\section*{Frozen surroundings in the interlacing bound: solution key (20 marks)}

\textbf{System.} A copper wiring film lies between two rigid walls, with its (111) atomic planes parallel to them. Each plane slides rigidly along one common in-plane direction. The walls are held at a fixed shear displacement, and the film is in equilibrium. One gap between neighbouring planes, the weak gap, has passed the maximum of its stress--slip curve, so its tangent stiffness is negative. All other gaps are intact and linear. This is a model system, and stability below means stability against these sliding displacements.

\textbf{Conventions.} The Hessian $H$ is the real symmetric matrix of second derivatives of the energy at equilibrium, and $\lambda_{\min}$ denotes the lowest eigenvalue of a matrix. A negative eigenvalue of $H$ means instability; a positive definite $H$ means a local energy minimum. For the film, energies are per unit area, so stiffnesses have the unit GPa/nm.

\subsection*{(a) Prove the bound and locate the assumption of frozen surroundings. [4 marks]}

Let $x$ collect the displacements of a cluster and $y$ those of its surroundings. In this order,
\begin{equation}
H=\begin{pmatrix}A&B\\B^{T}&D\end{pmatrix},\qquad
\lambda_{\min}(H)=\min_{(x,y)\neq 0}\frac{x^{T}Ax+2x^{T}By+y^{T}Dy}{|x|^{2}+|y|^{2}} .
\end{equation}
Freezing the surroundings means setting $y=0$. The minimum over this smaller set of displacements cannot lie below the full minimum:
\begin{equation}
\lambda_{\min}(H)\le\alpha,\qquad \alpha=\lambda_{\min}(A).
\end{equation}
This is the lowest-eigenvalue case of Cauchy interlacing. The same argument applied to a cluster inside a larger cluster shows that $\alpha$ falls or stays equal as the cluster grows.

Hence $\alpha<0$ is sufficient for instability. It is not necessary, because the displacement that lowers the energy may need $y\neq0$. The assumption enters at the single step $y=0$.

\subsection*{(b) Let the surroundings relax and derive the first correction to $\alpha$. [7 marks]}

If $D$ has a negative eigenvalue, part (a) applied to the surroundings already proves instability. Take $D$ positive definite from here on. Completing the square in $y$ gives
\begin{equation}
x^{T}Ax+2x^{T}By+y^{T}Dy=x^{T}Sx+(y-y^{*})^{T}D\,(y-y^{*}),
\end{equation}
\begin{equation}
y^{*}=-D^{-1}B^{T}x,\qquad S=A-BD^{-1}B^{T}.
\end{equation}
The surroundings follow the cluster to $y=y^{*}$, and $S$ is the stiffness matrix of the cluster with relaxed surroundings. Since the last term of the square is never negative, $H$ is positive definite if and only if $S$ is. The relaxed test is therefore both necessary and sufficient under the premise on $D$.

To order the correction, replace $B$ by $tB$, where $t=0$ decouples the surroundings and $t=1$ restores them. Then $S=A-t^{2}BD^{-1}B^{T}$. Let $\alpha$ be nondegenerate with unit eigenvector $v$. First-order perturbation theory in $t^{2}$ gives
\begin{equation}
\lambda_{\min}(S)=\alpha+t^{2}\Delta+O(t^{4}),\qquad
\Delta=-\,v^{T}BD^{-1}B^{T}v\le 0 .
\end{equation}
The first correction is thus quadratic in the coupling and never raises the stiffness. At $t=1$ the vector $v$ is also a trial vector for $S$, so
\begin{equation}
\mu\le\alpha+\Delta,\qquad \mu=\lambda_{\min}(S),
\end{equation}
whatever the strength of the coupling. A negative $\alpha+\Delta$ therefore proves instability even where $\alpha$ is positive.

The relaxed value has a different relation to $\lambda_{\min}(H)$, because $S$ is not a diagonal block of $H$. Let $\mu<0$, and let $y^{*}$ belong to the unit eigenvector of $S$ with eigenvalue $\mu$. Inserting this pair into the quotient of part (a) gives the right-hand inequality below:
\begin{equation}
\mu\le\lambda_{\min}(H)\le\frac{\mu}{1+|y^{*}|^{2}} .
\end{equation}
For the left-hand one, take any $(x,y)$. Its quadratic form is at least $x^{T}Sx\ge\mu|x|^{2}\ge\mu(|x|^{2}+|y|^{2})$, where the last step uses $\mu<0$. A negative relaxed value thus has the right sign but is a lower bound, whereas the frozen value is an upper bound.

\subsection*{(c) Evaluate the correction for the copper film. [6 marks]}

\textbf{Stiffness of an intact gap.} For a cubic crystal, let the displacement point along a unit vector $s$ in the (111) plane and vary along the unit normal $n$. The shear modulus is
\begin{equation}
G=C_{44}+(C_{11}-C_{12}-2C_{44})\sum_{p=1}^{3}s_{p}^{2}n_{p}^{2}
=\frac{C_{11}-C_{12}+C_{44}}{3},
\end{equation}
because $n_{p}^{2}=1/3$ and $\sum_p s_{p}^{2}=1$. The compiled room-temperature values for fcc copper (Blaschke) are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa, which give $G=40.9$ GPa.

A relative slip $\delta$ across a gap of width $d$ is a shear strain $\delta/d$. It costs the energy $\tfrac12 G(\delta/d)^{2}d$ per area, so $k=G/d$. With an assumed $d=0.21$ nm, $k=195$ GPa/nm.

\textbf{Frozen pair.} Let the weak gap have stiffness $-\beta k$ with an assumed $\beta=0.15$. On each side of it lie $M$ planes, with an assumed $M=20$. Each side then has $M$ intact gaps, counting the one at the wall, and the walls are $(2M+1)d=8.61$ nm apart. The cluster is the pair of planes that border the weak gap:
\begin{equation}
A=k\begin{pmatrix}1-\beta&\beta\\ \beta&1-\beta\end{pmatrix},\qquad
\alpha=k(1-2\beta),\qquad v=\frac{1}{\sqrt2}\begin{pmatrix}1\\-1\end{pmatrix}.
\end{equation}
The other eigenvalue is $k$, so $\alpha$ is nondegenerate. In numbers, $\alpha=136$ GPa/nm. The frozen test finds no instability.

\textbf{Relaxed surroundings.} The surroundings consist of intact gaps between fixed ends, so $D$ is positive definite. Hold one plane of the pair at displacement $u$. The $M$ equal gaps between it and the wall share the slip equally, and their energy is
\begin{equation}
M\cdot\frac{k}{2}\left(\frac{u}{M}\right)^{2}=\frac12\,\frac{k}{M}\,u^{2}.
\end{equation}
Relaxation replaces the side stiffness $k$ by $k/M$. The two sides relax independently, so
\begin{equation}
BD^{-1}B^{T}=k\left(1-\frac1M\right)\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad
\Delta=-k\left(1-\frac1M\right).
\end{equation}
This matrix is a multiple of the identity. Hence $v$ remains an eigenvector, the higher orders in $t$ vanish, and
\begin{equation}
\mu=\alpha+\Delta=k\left(\frac1M-2\beta\right).
\end{equation}

\textbf{Size.} The correction is $\Delta=-185$ GPa/nm. Relative to the frozen value it is
\begin{equation}
\frac{\Delta}{\alpha}=-\frac{1-1/M}{1-2\beta}=-1.36,
\end{equation}
so it outweighs $\alpha$ and reverses the sign: $\mu=-48.7$ GPa/nm. The model film is unstable although its frozen pair is stable. The ratio contains neither $G$ nor $d$; it is set by the assumed $\beta$ and $M$.

The critical weakening shifts accordingly. The frozen pair reports instability for $\beta>1/2$, the relaxed pair for $\beta>1/(2M)=0.0250$.

\textbf{Bracket for the whole film.} The relaxed displacement falls linearly from the pair to the walls, which gives
\begin{equation}
1+|y^{*}|^{2}=\sum_{j=1}^{M}\left(\frac{j}{M}\right)^{2}=\frac{(M+1)(2M+1)}{6M}=7.17.
\end{equation}
By part (b), $\lambda_{\min}(H)/k$ lies between $-0.250$ and $-0.0348$. Diagonalising the full $2M\times2M$ Hessian gives $-0.0692$.

The lowest eigenvalue in units of $k$ is plotted against $\beta$ for the frozen pair, the relaxed pair and the whole film, with $M=20$ held fixed. The relaxed pair and the whole film change sign together at $\beta=1/(2M)$, whereas the frozen pair stays positive up to $\beta=1/2$ and misses the instability in between. Beyond $\beta=1/(2M)$ the eigenvalue of the whole film lies above the relaxed value and below the frozen one.

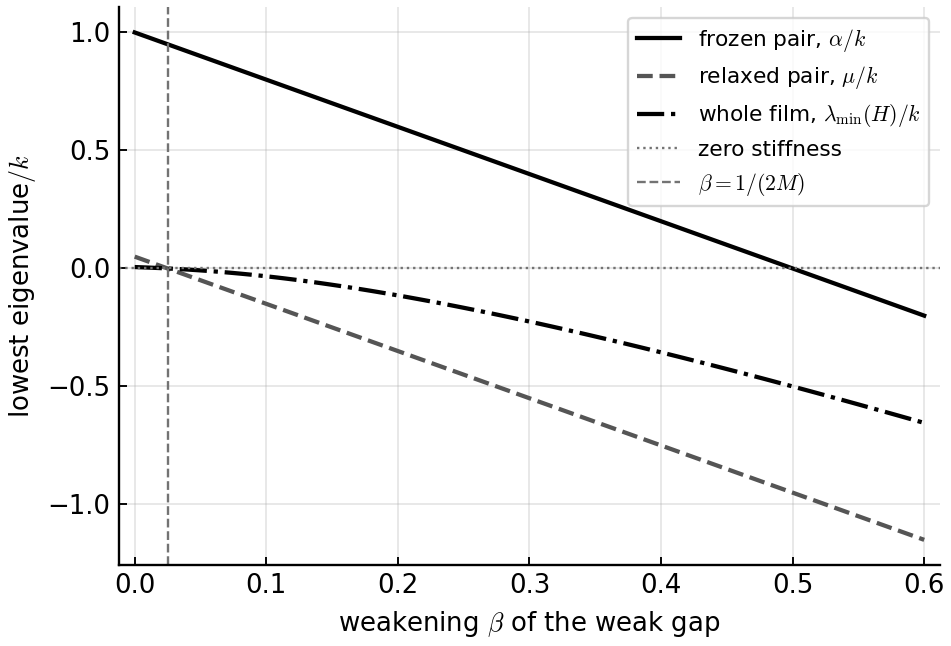

\subsection*{(d) Compare with larger frozen clusters and with a per-plane energy stiffness. [3 marks]}

\textbf{Larger clusters.} Take $n$ planes on each side of the weak gap and freeze the rest. The next plane then acts as a wall, so the result of part (c) holds with $M$ replaced by $n$. The frozen cluster has a negative eigenvalue if and only if
\begin{equation}
2\beta n>1 .
\end{equation}
Diagonalisation of the frozen blocks gives:

\begin{center}
\begin{tabular}{cc}
\hline
$n$ & lowest frozen eigenvalue$/k$\\
\hline
1 & $0.700$\\
2 & $0.157$\\
3 & $0.0213$\\
4 & $-0.0272$\\
$M$ & $-0.0692$\\
\hline
\end{tabular}
\end{center}

The values fall as the cluster grows, as part (a) requires. The sign changes between $n=3$ and $n=4$. Relaxing the surroundings of the pair finds the same instability with $n=1$.

\textbf{Energy shares.} Assign to each plane half the energy of its two adjacent gaps. Number the planes above the weak gap $1,2,\dots$ and the plane just below it $-1$. The share of plane 1 is
\begin{equation}
e_{1}=-\frac{\beta k}{4}(u_{1}-u_{-1})^{2}+\frac{k}{4}(u_{2}-u_{1})^{2}.
\end{equation}
For $u_{2}=u_{1}$ its second derivative with respect to the slip $u_{1}-u_{-1}$ is $-\beta k/2$, which is negative for every $\beta>0$. Yet the film is stable for $0<\beta<1/(2M)$. A negative stiffness of one plane's energy share therefore proves nothing; the same holds for the energy share of one atom, since other shares can compensate it.

The diagonal element of $H$ for plane 1 is a different quantity. It equals $k(1-\beta)$ and is the stiffness of a one-plane cluster in frozen surroundings. By part (a), a negative value of this element would prove instability.